\section*{Stress diffusion in a confined line with fast vacancy sinks}

\textbf{Lecturer:} In a confined metal line, vacancies move and stress answers. If sites for making and destroying vacancies act fast enough, the pair of fields reduces to one diffusion equation for the stress, with diffusivity
\begin{equation}
\kappa=\frac{D_v\,q}{1+q},\qquad q=\frac{X B\Omega}{k_BT}. \label{eq:claim}
\end{equation}
Here $D_v$ is the vacancy diffusivity, $X$ the vacancy site fraction of the stress-free line, $B$ the bulk modulus, $\Omega$ the atomic volume and $T$ the temperature. For $q\ll1$ this becomes the Korhonen value $D_vq$.

\textbf{Student:} Korhonen's diffusivity is $D_aB\Omega/(k_BT)$, with an atomic diffusivity. I see no vacancies in it.

\textbf{Lecturer:} They sit in $D_a$. An atom moves when a vacancy trades places with it, so I define $D_a=XD_v$. Then $D_aB\Omega/(k_BT)=D_vq$. What needs proof is the denominator $1+q$, and the part that the sinks play.

\subsection*{The line and its conventions}

\textbf{Student:} Then fix the system first.

\textbf{Lecturer:} An aluminium line lies along $x$, has length $L$ and is held at its anneal temperature. It starts free of stress, with a uniform vacancy density $N_0=X/\Omega$ per volume and $X\ll1$. Tension counts as positive stress $\sigma$. Two changes are measured per unit volume: $n$ is the number of vacancies above $N_0$, and $s$ is the number of lattice sites removed. The surroundings are rigid and bonded to the metal, so the total strain is zero at every point.

\textbf{Student:} How does removing sites produce a stress, if nothing can move?

\textbf{Lecturer:} Freed from its surroundings, the lattice would shrink by the volume fraction $\Omega s$. Let the sinks remove sites without preferred direction, so each axis would shrink by $\Omega s/3$. The surroundings stretch it back, which is an elastic strain of $\Omega s/3$ on each axis. For a cubic crystal every normal stress is then
\begin{equation}
\sigma=(C_{11}+2C_{12})\frac{\Omega s}{3}=B\Omega s,\qquad B=\frac{C_{11}+2C_{12}}{3}. \label{eq:stress}
\end{equation}

\textbf{Student:} Why does $n$ not appear? A vacancy is a hole, and a hole should let the lattice relax.

\textbf{Lecturer:} That inward relaxation is the relaxation volume, and I set it to zero. An empty site then takes up the same volume $\Omega$ as a full one. Two things follow. Swapping an atom for a vacancy on an existing site leaves the stress as it was, so $n$ is absent from \eqref{eq:stress}. And shifting a vacancy along the line does no elastic work, so a stress gradient exerts no direct force on it.

\textbf{Student:} Then how can stress drive any flux at all?

\textbf{Lecturer:} Through the sinks. They set more vacancies where the tension is larger, and the vacancies diffuse down that gradient. Both derivations turn this into algebra. I keep terms of first order in $n$, $\sigma$ and the electromigration force $F$ on an atom, which counts as positive along $+x$ and is constant in time. This needs $|n|\ll N_0$ and $\Omega|\sigma|\ll k_BT$.

\subsection*{First derivation: sinks with a finite response time}

\textbf{Student:} I would rather not assume equilibrium at the start. Can you let the sinks be slow, and speed them up later?

\textbf{Lecturer:} That is the first route. Suppose a sink creates one vacancy together with one new site. The unstressed lattice grows by $\Omega$, and under tension $\sigma$ this releases the elastic energy $\Omega\sigma$. The free energy of formation drops by that amount, so the local equilibrium density is
\begin{equation}
N_{\rm eq}=N_0\,e^{\Omega\sigma/k_BT}\simeq N_0+\frac{N_0\Omega}{k_BT}\,\sigma. \label{eq:neq}
\end{equation}
Let the sinks remove the excess over this value with a time constant $\tau$. Each vacancy destroyed takes one site with it:
\begin{equation}
\frac{\partial s}{\partial t}=\frac1\tau\left(n-\frac{N_0\Omega}{k_BT}\sigma\right). \label{eq:sink}
\end{equation}

\textbf{Student:} And the vacancy balance must lose exactly what \eqref{eq:sink} takes.

\textbf{Lecturer:} Yes. A vacancy moves opposite to the atom it trades places with, so the force on it is $-F$. Its flux is
\begin{equation}
J=-D_v\frac{\partial n}{\partial x}-\frac{D_vN_0}{k_BT}F, \label{eq:flux}
\end{equation}
and the balance reads
\begin{equation}
\frac{\partial n}{\partial t}=D_v\frac{\partial^2 n}{\partial x^2}+\frac{D_vN_0}{k_BT}\frac{\partial F}{\partial x}-\frac{\partial s}{\partial t}. \label{eq:vac}
\end{equation}
Now eliminate $n$. With $s=\sigma/(B\Omega)$ from \eqref{eq:stress}, equation \eqref{eq:sink} gives
\begin{equation}
n=\frac{N_0\Omega}{k_BT}\,\sigma+\frac{\tau}{B\Omega}\frac{\partial\sigma}{\partial t}. \label{eq:n}
\end{equation}
Put this into \eqref{eq:vac} and multiply by $B\Omega$. The combination $N_0B\Omega^2/(k_BT)$ appears, and since $N_0\Omega=X$ it equals $q$:
\begin{equation}
\tau\frac{\partial^2\sigma}{\partial t^2}+(1+q)\frac{\partial\sigma}{\partial t}
=D_vq\,\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+\frac F\Omega\right)+D_v\tau\frac{\partial^3\sigma}{\partial t\,\partial x^2}. \label{eq:full}
\end{equation}

\textbf{Student:} So you set $\tau=0$ and read off $\kappa$. I object. The term with $\tau$ holds the highest time derivative. Deleting it deletes a solution.

\textbf{Lecturer:} A fair objection, so let us follow both solutions. A steady stress makes the bracket in \eqref{eq:full} uniform, whatever $\tau$ is. Subtract it, and the remainder obeys \eqref{eq:full} with $F=0$. Try a remainder proportional to $e^{-rt}\cos kx$. With $z=r\tau$ and $y=D_v\tau k^2$,
\begin{equation}
z^2-(1+q+y)\,z+qy=0. \label{eq:quad}
\end{equation}
The discriminant is
\begin{equation}
(1+q+y)^2-4qy=(1+y-q)^2+4q>0,
\end{equation}
so both roots are real. Their sum and product are positive, so both modes decay.

\textbf{Student:} And for small $\tau$?

\textbf{Lecturer:} Then $y$ is small. The larger root tends to $1+q$, so its mode dies within a time of order $\tau/(1+q)$. This is the solution you feared to lose: it is the settling of the vacancies into local equilibrium. For the smaller root, write \eqref{eq:quad} as $z=qy/(1+q+y-z)$. To lowest order $z=qy/(1+q)$. Putting that into the denominator gives
\begin{equation}
r=\frac{z}{\tau}=\frac{D_vq}{1+q}\,k^2\left[1-\frac{D_v\tau k^2}{(1+q)^2}+O(y^2)\right]. \label{eq:slow}
\end{equation}
As $\tau\to0$ at fixed $k$, the rate becomes $\kappa k^2$ with the $\kappa$ of \eqref{eq:claim}. A decay rate proportional to $k^2$ belongs to a diffusion equation. With the force restored it is
\begin{equation}
\frac{\partial\sigma}{\partial t}=\kappa\,\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+\frac F\Omega\right). \label{eq:korh}
\end{equation}
This has the form of the Korhonen equation, and its coefficient becomes Korhonen's when $q\to0$.

\textbf{Student:} If $q$ has to be small anyway, perhaps small $q$ is enough and the fast sinks are superfluous.

\textbf{Lecturer:} Test it in \eqref{eq:quad}. Keep $y$ fixed and let $q\to0$. The smaller root becomes $z=qy/(1+y)$, so
\begin{equation}
r\to\frac{D_vq\,k^2}{1+D_v\tau k^2}. \label{eq:slowsink}
\end{equation}
With slow sinks this is not proportional to $k^2$, so no diffusion equation results. Fast sinks give the form of \eqref{eq:korh}, and small $q$ gives Korhonen's coefficient. They are two separate conditions.

\subsection*{Second derivation: least free energy and Onsager's principle}

\textbf{Student:} Everything so far hangs on your rate law \eqref{eq:sink}. What if the sinks follow another law?

\textbf{Lecturer:} Then use a route that contains no sink law. Count missing atoms. Per unit volume,
\begin{equation}
u=n+s \label{eq:u}
\end{equation}
atoms are missing, because an atom is absent either where its site is empty or where its site is gone. A sink turns one form into the other and leaves $u$ unchanged. Fast sinks therefore share out a given $u$ so that the free energy is least.

\textbf{Student:} Which free energy?

\textbf{Lecturer:} One part is elastic: $\sigma^2/(2B)=B\Omega^2s^2/2$ per volume. The other comes from the dilute vacancies. With density $N=N_0+n$, their free energy above the stress-free equilibrium is
\begin{equation}
k_BT\left(N\ln\frac{N}{N_0}-N+N_0\right)\simeq\frac{k_BT}{2N_0}\,n^2 .
\end{equation}
Since $n=u-s$, the total density is
\begin{equation}
f=\frac{k_BT}{2N_0}(u-s)^2+\frac{B\Omega^2}{2}s^2. \label{eq:f}
\end{equation}
At fixed $u$ the minimum requires $k_BT(u-s)/N_0=B\Omega^2s$. With $q=N_0B\Omega^2/(k_BT)$ this means $u-s=qs$, hence
\begin{equation}
s=\frac{u}{1+q},\qquad n=\frac{q\,u}{1+q},\qquad f_{\min}=\frac{B\Omega^2u^2}{2(1+q)}. \label{eq:share}
\end{equation}

\textbf{Student:} So $q$ is just the ratio $n/s$?

\textbf{Lecturer:} Yes, and that explains the denominator. Of all missing atoms, the fraction $1/(1+q)$ appears as lost sites and makes stress. The rest is stored as extra vacancies and makes none. The cost of removing one more atom is
\begin{equation}
\mu=\frac{df_{\min}}{du}=\frac{B\Omega^2u}{1+q}=B\Omega^2s=\Omega\sigma. \label{eq:mu}
\end{equation}

\textbf{Student:} That is a static result. A diffusivity needs a rate.

\textbf{Lecturer:} Onsager's variational principle supplies it. A vacancy flux $J$ carries missing atoms, so $\partial u/\partial t=-\partial J/\partial x$. With blocked ends, integration by parts gives the rate of change of the free energy per unit cross-section:
\begin{equation}
\int_0^L\mu\,\frac{\partial u}{\partial t}\,dx=\int_0^LJ\,\frac{\partial\mu}{\partial x}\,dx .
\end{equation}
The atoms flow with $-J$, so the force $F$ delivers the power $-FJ$ per volume. Let the flux dissipate $J^2/M$ per volume. The principle selects the $J$ that minimises
\begin{equation}
\mathcal R[J]=\int_0^L\left[\frac{J^2}{2M}+J\left(\frac{\partial\mu}{\partial x}+F\right)\right]dx, \label{eq:ray}
\end{equation}
which gives
\begin{equation}
J=-M\left(\frac{\partial\mu}{\partial x}+F\right). \label{eq:onsager}
\end{equation}

\textbf{Student:} You have brought in a new constant, $M$. Is it free to be fitted?

\textbf{Lecturer:} No. By the minimum condition, $\mu$ also equals $k_BTn/N_0$. Without a force, \eqref{eq:onsager} then reads $J=-(Mk_BT/N_0)\,\partial n/\partial x$. Vacancies obey Fick's law with diffusivity $D_v$, so $M=D_vN_0/(k_BT)$. Now insert $\mu=\Omega\sigma$ and $u=(1+q)\sigma/(B\Omega)$ into the conservation law:
\begin{equation}
\frac{1+q}{B\Omega}\frac{\partial\sigma}{\partial t}=M\Omega\,\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}+\frac F\Omega\right). \label{eq:second}
\end{equation}
Multiply by $B\Omega/(1+q)$ and use $MB\Omega^2=D_vq$. The result is \eqref{eq:korh} with $\kappa=D_vq/(1+q)$. The time $\tau$ never entered.

\subsection*{Numbers for a model line}

\textbf{Student:} Is $q$ small for an aluminium line at its anneal temperature, or do we merely hope so?

\textbf{Lecturer:} We calculate it for a model. Take $T=$ 673 K and $L=$ 100 $\mu$m. The elastic constants of aluminium at room temperature, as compiled by Blaschke, are $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa. They give $B=$ 75.9 GPa, and the model keeps this value at the anneal temperature. I assume $\Omega=$ 0.017 nm$^3$, $X=$ 0.003\,\%, $D_v=$ 300 $\mu$m$^2$/s and $\tau=$ 0.001 s. Then
\begin{center}
\begin{tabular}{ll}
ratio $q$ & 0.416\,\% \\
$\kappa=D_vq/(1+q)$ & 1.244 $\mu$m$^2$/s \\
Korhonen value $D_vq$ & 1.249 $\mu$m$^2$/s \\
sink correction $D_v\tau k^2/(1+q)^2$ at $k=\pi/L$ & 0.0294\,\% \\
\end{tabular}
\end{center}

\textbf{Student:} Why $k=\pi/L$?

\textbf{Lecturer:} Let both ends be blocked and $F$ uniform. In the steady state $J=0$, so $\partial\sigma/\partial x=-F/\Omega$ along the whole line. The departure from this profile has zero slope at both ends, so it is a sum of terms $\cos(m\pi x/L)$. The number of atoms is conserved, which excludes $m=0$, and $m=1$ decays most slowly. Its decay time is $L^2/(\pi^2\kappa)=$ 814.6 s. With the Korhonen value it would be 811.2 s.

\textbf{Student:} So the extra vacancies change the pace, but not the final stress gradient.

\textbf{Lecturer:} Right, because $q$ is absent from $-F/\Omega$. The Korhonen value exceeds $\kappa$ by the fraction $q$, since $D_vq/\kappa=1+q$. In this model that difference is larger than the sink correction. Both percentages rest on the assumed parameters: $q$ grows in proportion to $X$, and the sink correction in proportion to $\tau$.

\subsection*{What each route assumes}

\textbf{Student:} Two derivations, one answer. If they share every premise, the second adds little. What do they share?

\textbf{Lecturer:} Both use these premises:
\begin{itemize}
\item the fields vary along $x$ alone, and the total strain is zero everywhere;
\item the crystal is cubic, and sites are removed without preferred direction;
\item the vacancy relaxation volume is zero;
\item vacancies are dilute, and $T$, $N_0$ and $D_v$ are uniform in the starting state;
\item $n$, $\sigma$ and $F$ are kept to first order.
\end{itemize}

\textbf{Student:} And the first route alone?

\textbf{Lecturer:} It assumes a rate law: sinks remove the excess in proportion to its size, with one time constant $\tau$ along the whole line. It also takes the drift and diffusion flux \eqref{eq:flux} as given. Local equilibrium is then a result, reached as $\tau\to0$. In return, \eqref{eq:quad} tells you how small $\tau$ must be: $D_v\tau k^2\ll1+q$ is enough. At $z=y$ its left side equals $-y<0$, so the smaller root obeys $0<z<y$. The denominator in $z=qy/(1+q+y-z)$ then lies between $1+q$ and $1+q+y$, and for $y\ll1+q$ the rate is close to $\kappa k^2$.

The slow mode's decay rate at finite $\tau$ is compared with the fast-sink rate $\kappa k^2$ in the plot, with the model's $q=$ 0.416\,\%, $D_v=$ 300 $\mu$m$^2$/s and $\tau=$ 0.001 s held fixed. Well to the left of the marked wavenumber, where $D_v\tau k^2=1+q$, the two curves coincide, and the slowest mode of the line, at $k=\pi/L=$ 0.0314 $\mu$m$^{-1}$, lies in that range. To the right, the rate at finite $\tau$ levels off while $\kappa k^2$ keeps rising.

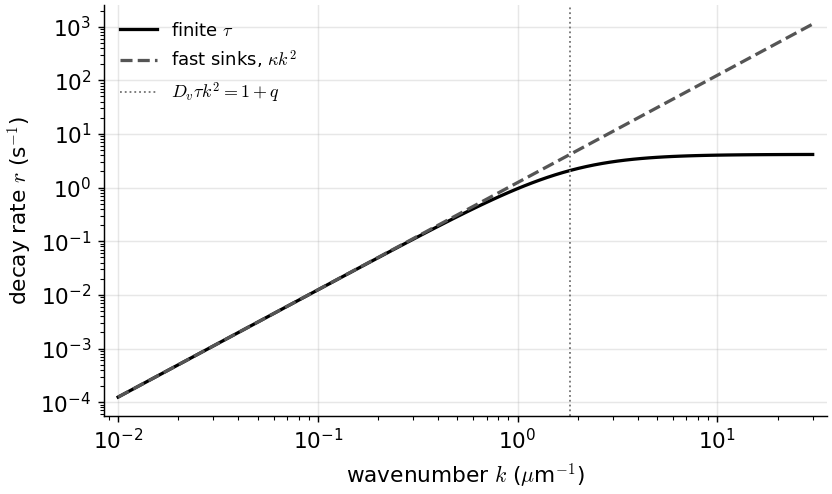

\textbf{Student:} The second?

\textbf{Lecturer:} It assumes local equilibrium from the start, as a minimum of the free energy at fixed atom content. It needs Onsager's principle with dissipation by the vacancy flux alone, so the sinks themselves dissipate nothing. It needs no sink law, but for that reason it cannot give the correction in $\tau$.

\textbf{Student:} And Korhonen's own coefficient?

\textbf{Lecturer:} That takes one further premise in either route, $q\ll1$: nearly all missing atoms then appear as lost sites, and $\kappa$ becomes $D_vq=D_aB\Omega/(k_BT)$.